# Reading a residual gap from a logarithmic slope

Near a ferroelectric quantum critical point, the inverse susceptibility $1/\chi$ tells you how far the crystal is from criticality. The distance is the residual gap $\Delta_0$, the energy of the uniform soft mode at zero temperature, given here in kelvin. If the data carry an unknown scale factor, perhaps from a poorly known electrode area, their height can't give you $\Delta_0$. Their shape can.

The curves come from a self-consistent model of a cubic crystal with round parameters, not those of a particular compound. Crystal X is an invented sample whose gap we want to find.

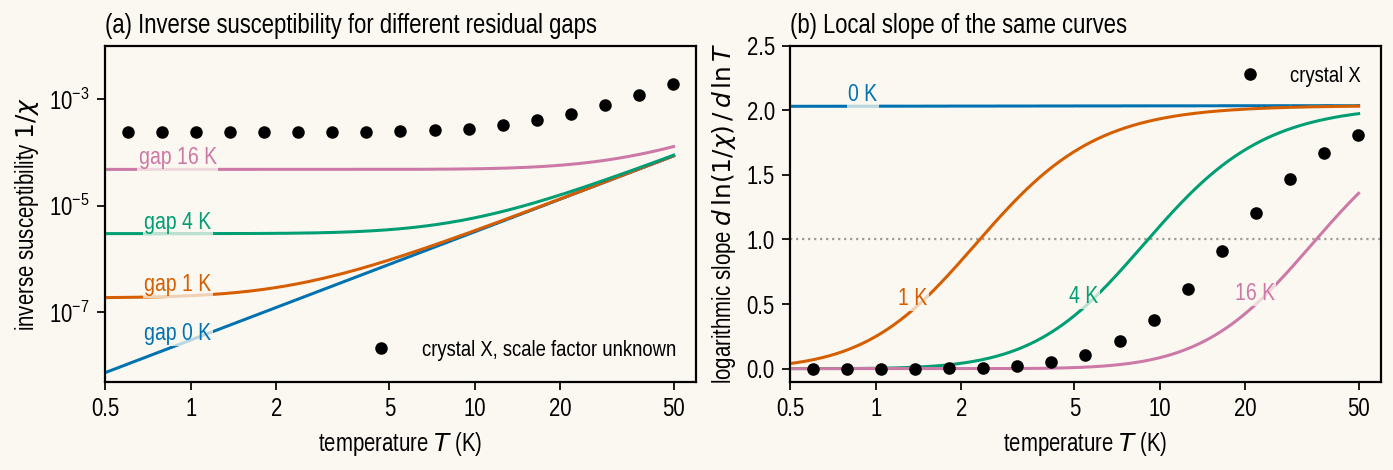

**1. Remove the scale factor.** Multiplying $1/\chi$ by a constant shifts a curve vertically in panel (a) but leaves its logarithmic slope unchanged. The black points in panel (b) can therefore be compared directly with the coloured curves.

**2. Find what the gap does to the shape.** Follow the dotted line at slope 1. The orange, green and pink curves cross it at about 2.3, 9 and 36 K. Divided by their gaps of 1, 4 and 16 K, these all give a ratio close to 2.3. Changing the gap thus slides nearly the same curve along the logarithmic temperature axis. The reason is that $T/\Delta_0$ controls the shape, while the top of the phonon band, far above both energies, enters only through a weak logarithm.

**3. Place the unknown.** Now see where the black points cross the dotted line, between green and pink. The crossing lies halfway along the logarithmic axis, so the gap is the geometric mean of the two neighbours:

$$\Delta_0 \approx \sqrt{4 \times 16}\ \text{K} = 8\ \text{K}.$$

**4. Test the whole shape.** One crossing will always return some gap. A sliding curve makes a stronger claim: black must lie to the right of green by the same factor at every slope. Compare them at 0.5 and at 1.5. Both separations are close to a factor of 2, as a gap of 8 K requires.

**5. Recover the scale.** At low temperature $1/\chi \propto \Delta_0^2$, so the plateau for 8 K belongs at the geometric mean of the green and pink plateaus in panel (a), about $1.2\times10^{-5}$. Read the black plateau and divide: the data are too high by a factor of about 20. The same factor brings the last black point, near 50 K, down between the green and pink ends, where it should be.

**Before using this on your own data,** check two conditions. The ratio 2.3 belongs to this model's anharmonic coupling; stronger coupling would move the crossing to lower $T/\Delta_0$. And the slope removes only a multiplicative error. A constant added to $1/\chi$, as from a dead layer in series with a film, lowers the slope and makes the gap look too large.